# Floating-body Lorentzian noise and its variance sum rule

**Student:** The claim is that the voltage of a floating silicon-on-insulator body fluctuates with variance $mkT/C$, whatever current flows through it. But shot noise grows with current. How can the current drop out?

**Lecturer:** The current sets two things: how strongly the body is kicked, and how fast it recovers from a kick. We will calculate both from one set of premises, obtain the spectrum, and integrate it.

## Premises

**Lecturer:** Take a model n-channel transistor on a buried oxide, with no body contact. Source, drain, gate and substrate are held at fixed, noise-free potentials. Write $q>0$ for the elementary charge, $k$ for Boltzmann's constant, $T$ for the temperature and $v_t=kT/q$ for the thermal voltage. The body voltage $V$ is measured from the source, and positive $V$ biases the body–source junction forward. There are five premises.

**P1. One node.** The state of the body is the number $n$ of excess holes, counted from a reference state, so that $n$ can be any integer. The voltage is $V=V_{\mathrm{ref}}+qn/C$, with a constant capacitance $C$.

**P2. Generation.** Holes are supplied to the body one at a time, as a Poisson process with a steady mean current $I$ that does not depend on $V$.

**P3. Junction.** The mean current leaving the body through the junction is

$$I_J(V)=I_0\left[e^{V/(mv_t)}-1\right], \tag{1}$$

with constant saturation current $I_0$ and ideality factor $m$. It consists of an outgoing stream $I_0e^{V/(mv_t)}$ and an incoming stream $I_0$. Every event moves one charge $q$. At a given $V$, the events of these two streams and of the generation stream occur independently, each stream with a probability per unit time equal to its current divided by $q$.

**P4. Strong drive.** The body is in a stationary state with $I\gg I_0$. Premise P3 is adopted for this regime.

**P5. Small fluctuations.** The excursions of $V$ about its operating point are small compared with $mv_t$.

**Student:** I object to P1 already. A fully depleted body has no neutral region to serve as a capacitor plate. What are $V$ and $C$ there?

**Lecturer:** Define $qV$ as the Fermi level of the source minus the quasi-Fermi level of the holes in the body. Define $C$ as the change of stored hole charge per unit change of $V$, with all terminals fixed. Neither definition needs a neutral region. What P1 asserts is that one quasi-Fermi level describes all the stored holes and that the slope $C$ is constant. P1 holds for a body, thick or thin, that satisfies these two conditions.

## The operating point and the relaxation time

**Lecturer:** Charge conservation on the node reads

$$C\frac{dV}{dt}=I-I_J(V)+\xi(t), \tag{2}$$

where $\xi$ is the departure of the actual net inflow from its mean at the given $V$. By construction $\xi$ has zero mean. The operating point $V_0$ is the voltage at which generation and junction current balance, $I_J(V_0)=I$. Solving (1) gives

$$V_0=mv_t\ln\frac{I_*}{I_0},\qquad I_*\equiv I+I_0. \tag{3}$$

At this voltage the outgoing stream carries $I_0e^{V_0/(mv_t)}=I_*$, and the two incoming streams together carry the same amount.

**Student:** Why keep $I_0$, when P4 lets you drop it?

**Lecturer:** Keeping it shows how large an error we make when we do drop it. Put $V=V_0+\delta V$. Equations (1) and (3) give

$$I_J=I+I_*\left[e^{\delta V/(mv_t)}-1\right].$$

By P5 we keep the first order of the exponential, so $I_J=I+g\,\delta V$. Equation (2) becomes

$$C\frac{d\,\delta V}{dt}=-g\,\delta V+\xi(t),\qquad g=\frac{I_*}{mv_t}. \tag{4}$$

Without noise, a displacement decays as $e^{-t/\tau}$, with

$$\tau=\frac{C}{g}=\frac{mv_tC}{I_*}. \tag{5}$$

**Student:** So the junction supplies the whole restoring force, although the generation current is just as large?

**Lecturer:** Yes. A restoring force requires a current that responds to $V$, and by P2 the generation current does not. It fixes the value of $g$ indirectly, by fixing the point on the exponential at which the junction operates.

## The noise source

**Student:** At the operating point the inflow equals the outflow. If the net current is zero, why isn't its shot noise zero too?

**Lecturer:** Because the means of independent streams subtract while their variances add. First we need a convention. For a stationary quantity $X$ with zero mean, let $R_X(u)=\langle X(t)X(t+u)\rangle$. We use one-sided spectral densities, defined for frequencies $f\ge0$. The Wiener–Khinchin theorem then reads

$$S_X(f)=2\int_{-\infty}^{\infty}R_X(u)\cos(2\pi fu)\,du,\qquad \langle X^2\rangle=\int_0^\infty S_X(f)\,df. \tag{6}$$

Now take one Poisson stream with mean current $J$. The number of events in a time $t$ has mean $Jt/q$, and for a Poisson distribution the variance equals the mean. The transferred charge therefore has variance $q^2(Jt/q)=qJt$. Charges transferred in disjoint intervals are independent, so the current fluctuation has a correlation function $A\,\delta(u)$, with $\delta(u)$ the Dirac function and $A$ a constant. Integrating over both times gives a charge variance $At$, hence $A=qJ$. By (6) the stream has the white spectrum $2qJ$.

There are three streams. To lowest order in $\delta V$ we evaluate their rates at $V_0$. They are independent by P3, so the cross correlations vanish, and the direction of a stream disappears on squaring:

$$S_\xi=\underbrace{2qI}_{\text{generation}}+\underbrace{2qI_0}_{\text{junction, in}}+\underbrace{2qI_*}_{\text{junction, out}}=4qI_*. \tag{7}$$

The corresponding correlation function is $R_\xi(u)=\tfrac12S_\xi\,\delta(u)$.

**Student:** Then the factor 4, where I expected 2, is not a matter of one-sided against two-sided spectra?

**Lecturer:** One factor of 2 comes from the one-sided convention. The other comes from the balance of currents: on average, each hole that arrives at a random time is matched by one that leaves at a random time.

## The Lorentzian

**Lecturer:** Equation (4) is linear, and its stationary solution is a sum of decaying responses to all earlier kicks:

$$\delta V(t)=\frac1C\int_0^\infty e^{-s/\tau}\,\xi(t-s)\,ds.$$

Multiply this by the same expression at time $t+u$, with $u\ge0$ and integration variable $s'$, and average. The Dirac function in $R_\xi$ selects $s'=s+u$, which leaves

$$R_V(u)=\frac{S_\xi}{2C^2}\int_0^\infty e^{-s/\tau}e^{-(s+u)/\tau}\,ds=\frac{S_\xi\tau}{4C^2}\,e^{-u/\tau}.$$

A stationary correlation function is even in $u$, and $\tau=C/g$, so

$$R_V(u)=\frac{S_\xi}{4gC}\,e^{-|u|/\tau}. \tag{8}$$

To transform it we use

$$\int_0^\infty e^{-u/\tau}\cos(2\pi fu)\,du=\mathrm{Re}\,\frac{1}{1/\tau-2\pi if}=\frac{\tau}{1+(2\pi f\tau)^2}.$$

The integral in (6) covers both signs of $u$, which doubles this, and (6) has a factor 2 of its own. The spectrum of the body voltage is therefore

$$S_{V_B}(f)=\frac{S_\xi/g^2}{1+(2\pi f\tau)^2}=\frac{S_\xi}{g^2+(2\pi fC)^2}. \tag{9}$$

**Student:** The last form is the current noise times the squared magnitude of the impedance of $g$ and $C$ in parallel.

**Lecturer:** Yes, and Fourier transforming (4) gives that form directly. Now insert $g$ from (4), $\tau$ from (5) and $S_\xi$ from (7). The low-frequency plateau is

$$S_0=4qI_*\left(\frac{mv_t}{I_*}\right)^2=\frac{4qm^2v_t^2}{I_*},$$

and the spectrum falls to half of it at the corner frequency $f_c=1/(2\pi\tau)=I_*/(2\pi mv_tC)$. By P4 we replace $I_*$ with $I$:

$$\boxed{S_{V_B}(f)=\frac{4qm^2v_t^2/I}{1+(f/f_c)^2},\qquad f_c=\frac{I}{2\pi mv_tC}.} \tag{10}$$

The replacement multiplies the plateau by $1+I_0/I$ and divides the corner frequency by the same factor, so it leaves their product unchanged.

**Student:** According to (10), more current gives less noise. That looks backwards.

**Lecturer:** It gives less noise well below the corner. There the source strength grows as $I$, but the squared resistance $1/g^2$ that converts it into voltage falls as $1/I^2$. Well above the corner the capacitor sets the impedance, and (10) tends to $4qI/(2\pi fC)^2$. In that range the noise grows in proportion to the current, as you expected.

## The sum rule

**Lecturer:** The variance $\sigma^2=\langle\delta V^2\rangle$ is the area under the spectrum. With $y=f/f_c$,

$$\sigma^2=S_0f_c\int_0^\infty\frac{dy}{1+y^2}=\frac{\pi}{2}S_0f_c. \tag{11}$$

Insert the plateau and the corner frequency, and use $qv_t=kT$:

$$\boxed{\sigma^2=\frac{\pi}{2}\cdot\frac{4qm^2v_t^2}{I}\cdot\frac{I}{2\pi mv_tC}=\frac{qmv_t}{C}=\frac{mkT}{C}.} \tag{12}$$

Raising the current lowers the plateau and widens the band by the same factor. The noise is redistributed in frequency and its total is conserved. Setting $u=0$ in (8) gives the same result without a frequency integral:

$$\sigma^2=\frac{S_\xi}{4gC}=\frac{4qI_*}{4C}\cdot\frac{mv_t}{I_*}=\frac{mkT}{C}. \tag{13}$$

**Student:** I can see the cancellation, but which premise is responsible for it?

**Lecturer:** Equation (13) shows that the variance depends on the current through the ratio $S_\xi/g$. Poisson statistics make $S_\xi$ proportional to $I_*$. The exponential law makes $g$ proportional to $I_*$, because the slope of an exponential is proportional to its value. The constancy of $m$ and $C$ is needed as well. If $C$ varied with $V$, the linear calculation would hold with its value at $V_0$, and the variance would inherit a current dependence through $C(V_0)$.

**Student:** Suppose I record the voltage through a filter that passes frequencies up to $B$ and rejects the rest. Do I still get a variance independent of current?

**Lecturer:** No. Stopping the integral in (11) at $y=B/f_c$ gives

$$\sigma_B^2=\frac{mkT}{C}\cdot\frac{2}{\pi}\arctan\frac{B}{f_c}. \tag{14}$$

Half of the variance lies below the corner. For $B\ll f_c$ you get $\sigma_B^2\approx S_0B$, which falls as $1/I$. You recover the sum rule in the limit $B\gg f_c$.

**Student:** And if I sit at one frequency and sweep the current?

**Lecturer:** Use (11) to eliminate the plateau from (10):

$$S_{V_B}(f)=\frac{2\sigma^2}{\pi}\,\frac{f_c}{f^2+f_c^2}.$$

The current now enters through $f_c$ alone. Since $(f-f_c)^2\ge0$, we have $f^2+f_c^2\ge2ff_c$, and so

$$S_{V_B}(f)\le\frac{mkT}{\pi Cf}, \tag{15}$$

with equality at $f_c=f$. The noise at your frequency rises with current, peaks at $I=2\pi mv_tCf$, and then falls. Each Lorentzian of the family touches the same $1/f$ envelope at its own corner.

Compare the spectra (10) at $I$ = 1, 10 and 100 pA with the envelope (15), plotted for $C$ = 0.1 fF, $T$ = 300 K and an assumed $m$ = 1.2. Each tenfold rise in current lowers the plateau tenfold and raises the corner frequency tenfold, so the corner slides along the envelope and the variance stays the same. The spectra therefore cross: the largest current gives the least noise at low frequencies and the most at high frequencies.

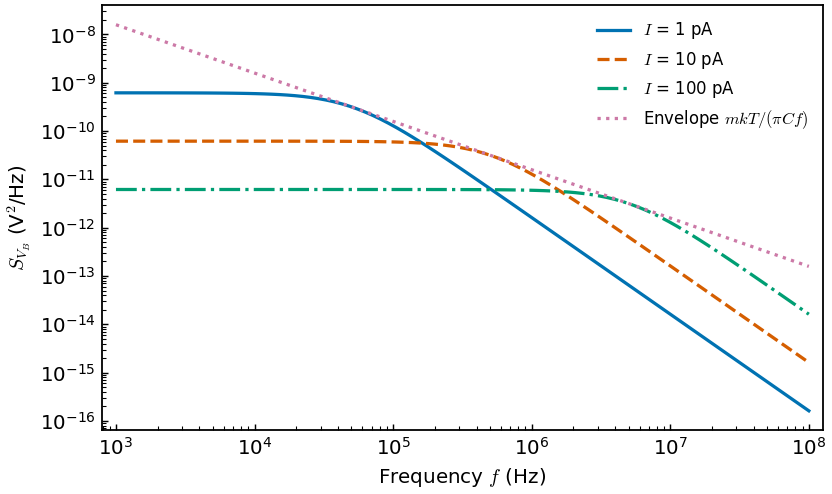

## Is this equipartition?

**Student:** A capacitor in thermal equilibrium has $\tfrac12C\sigma^2=\tfrac12kT$, so $\sigma^2=kT/C$. In (13) you cancelled $I_*$ without using $I\gg I_0$. I can therefore set $I=0$, reach equilibrium, and still have $mkT/C$. Doesn't that contradict equipartition?

**Lecturer:** It would if P3 held at equilibrium with $m\ne1$, so your argument proves that it cannot. At $I=0$ the conductance is $g=I_0/(mv_t)$. Nyquist's theorem for a conductance in thermal equilibrium requires

$$S_\xi=4kTg=\frac{4qI_0}{m},$$

whereas (7) gives $4qI_0$. The two agree for $m=1$ and for no other value. With $m=1$ the model extends down to zero current and reproduces equipartition. With $m\ne1$, P3 is a hypothesis about the driven junction, and that is why P4 restricts it to $I\gg I_0$. A driven body is not in equilibrium, so equipartition places no condition on it.

**Student:** Then $kT$ in (12) does not come from a thermal average over the capacitor's energy.

**Lecturer:** It enters through the voltage scale $mv_t$ of the junction law. You can see the difference by changing the noise while keeping the mean currents. For $I\gg I_0$, let the generation and junction streams have white spectra $2qIF_G$ and $2qIF_J$, where $F_G$ and $F_J$ are dimensionless factors, and keep the streams independent. Then $\sigma^2=S_\xi/(4gC)$ gives

$$\sigma^2=\frac{F_G+F_J}{2}\,\frac{mkT}{C}. \tag{16}$$

The variance remains independent of current if the sum $F_G+F_J$ does. Our premises correspond to $F_G=F_J=1$, and each of the two streams then supplies half of the total.

## Counting holes one at a time

**Student:** I still distrust P5. On a small body a single hole makes a finite voltage step, and you have linearised an exponential.

**Lecturer:** One parameter measures both concerns. Define

$$\varepsilon=\frac{q/C}{mv_t}=\frac{q^2}{mkTC}. \tag{17}$$

It is the voltage step of one hole in units of $mv_t$. From (12), $\sigma/(mv_t)=\sqrt\varepsilon$, so P5 amounts to $\sqrt\varepsilon\ll1$. For the variance we can drop P5 and solve the counting problem itself.

Let $n_0$ be the real number at which the relation in P1 gives $V=V_0$, so that $V-V_0=q(n-n_0)/C$. By P2 and P3 a hole enters at the rate $\lambda$ and leaves at the rate $\mu_n$, where

$$\lambda=\frac{I_*}{q},\qquad \mu_n=\lambda\,e^{\varepsilon(n-n_0)}.$$

By convention the exit rate is evaluated at the voltage just before the jump. Let $P_n$ be the stationary probability of state $n$. The net probability flow from $n-1$ to $n$ is $\lambda P_{n-1}-\mu_nP_n$. In a stationary state this flow is the same for every $n$, since otherwise probability would accumulate somewhere. It tends to zero as $n\to-\infty$, because $P_n$ and $\mu_n$ both do. It therefore vanishes for every $n$:

$$\frac{P_n}{P_{n-1}}=\frac{\lambda}{\mu_n}=e^{-\varepsilon(n-n_0)}. \tag{18}$$

Put $x=n_0-\tfrac12$. Then $(n-x)^2-(n-1-x)^2=2(n-n_0)$, so (18) is solved by

$$P_n=\frac{1}{Z(x)}\,e^{-\varepsilon(n-x)^2/2},\qquad Z(x)=\sum_{n=-\infty}^{\infty}e^{-\varepsilon(n-x)^2/2}. \tag{19}$$

**Student:** That is a Gaussian, even though the restoring current is exponential. And the prefactor $\lambda$ has cancelled.

**Lecturer:** The current survives in the centre $x$, through $V_0$. Changing it slides the Gaussian along the integers and leaves the width parameter $\varepsilon$ unchanged.

**Student:** But a Gaussian sampled at integers need not have the variance of the continuous one.

**Lecturer:** We can calculate the difference. Differentiating $\ln Z$ twice with respect to $x$ gives

$$(\ln Z)'=\varepsilon\left(\langle n\rangle-x\right),\qquad (\ln Z)''=\varepsilon^2\,\mathrm{Var}(n)-\varepsilon.$$

The Poisson summation formula, applied to the Gaussian, gives

$$Z(x)=\sqrt{\frac{2\pi}{\varepsilon}}\;\theta(x),\qquad \theta(x)=1+2\sum_{l=1}^{\infty}e^{-2\pi^2l^2/\varepsilon}\cos(2\pi lx).$$

The prefactor does not depend on $x$, so $\mathrm{Var}(n)=1/\varepsilon+(\ln\theta)''/\varepsilon^2$. Multiply by $(q/C)^2$ and use $(q/C)^2/\varepsilon=mkT/C$:

$$\sigma^2=\frac{mkT}{C}\left[1+\frac{(\ln\theta)''}{\varepsilon}\right].$$

To first order in $e^{-2\pi^2/\varepsilon}$ we have $\ln\theta=2e^{-2\pi^2/\varepsilon}\cos(2\pi x)$, and hence

$$\sigma^2\approx\frac{mkT}{C}\left[1-\frac{8\pi^2}{\varepsilon}\,e^{-2\pi^2/\varepsilon}\cos(2\pi x)\right]. \tag{20}$$

The correction vanishes faster than any power of $\varepsilon$ as $\varepsilon\to0$. Apart from terms with the same exponential factor, $\mathrm{Var}(n)=1/\varepsilon$ and $\langle n\rangle=x$. The second of these places the mean voltage half a step, $q/(2C)$, below $V_0$.

**Student:** Does this argument rescue the Lorentzian shape as well?

**Lecturer:** It does not, because a distribution at one instant says nothing about correlations in time. The spectrum (10) rests on P1 to P5. The variance (12) rests on P1 to P4, together with the smallness of the correction in (20).

## A numerical illustration

**Lecturer:** Take a body with $C$ = 0.1 fF carrying $I$ = 10 pA at $T$ = 300 K. For the model junction assume $m$ = 1.2 and $I_0$ = 1 fA; the results below belong to this model. The ratio $I_0/I$ is 1.0 × 10⁻⁴, so P4 is satisfied. We evaluate $g$ and $\tau$ with $I$ in place of $I_*$, as in (10).

| Quantity | Formula | Value |
|---|---|---|
| Junction voltage scale | $mv_t$ | 31.0 mV |
| Operating point | $mv_t\ln(1+I/I_0)$ | 0.286 V |
| Conductance | $I/(mv_t)$ | 0.322 nA/V |
| Relaxation time | $C/g$ | 310 ns |
| Corner frequency | $I/(2\pi mv_tC)$ | 513 kHz |
| Plateau | $4qm^2v_t^2/I$ | 6.17 × 10⁻¹¹ V²/Hz |
| Area under the spectrum | $\pi S_0f_c/2$ | 4.97 × 10⁻⁵ V² |
| Sum rule | $mkT/C$ | 4.97 × 10⁻⁵ V² |
| Root-mean-square voltage | $\sqrt{mkT/C}$ | 7.05 mV |

**Student:** How many holes does that voltage represent?

**Lecturer:** One hole moves the body by $q/C$ = 1.60 mV, so the root-mean-square fluctuation is 4.40 holes. The parameter $\varepsilon$ is 0.0516, and the expansion parameter behind the Lorentzian shape is $\sqrt\varepsilon$ = 0.227. For the variance, the relative correction in (20) has the amplitude $(8\pi^2/\varepsilon)\,e^{-2\pi^2/\varepsilon}$ = 1.6 × 10⁻¹⁶³, which is negligible.

**Student:** Now let my filter cut off at $B$ = 100 kHz. By (14) I collect 12.3 percent of the variance, or 2.47 mV root mean square. What changes if I raise the current tenfold?

**Lecturer:** The plateau falls to 6.17 × 10⁻¹² V²/Hz and the corner moves up to 5.13 MHz. Your filter then passes 1.24 percent of the variance, and your reading drops to 0.785 mV. The variance that left your band now lies above $B$, and the root-mean-square voltage over all frequencies is still 7.05 mV.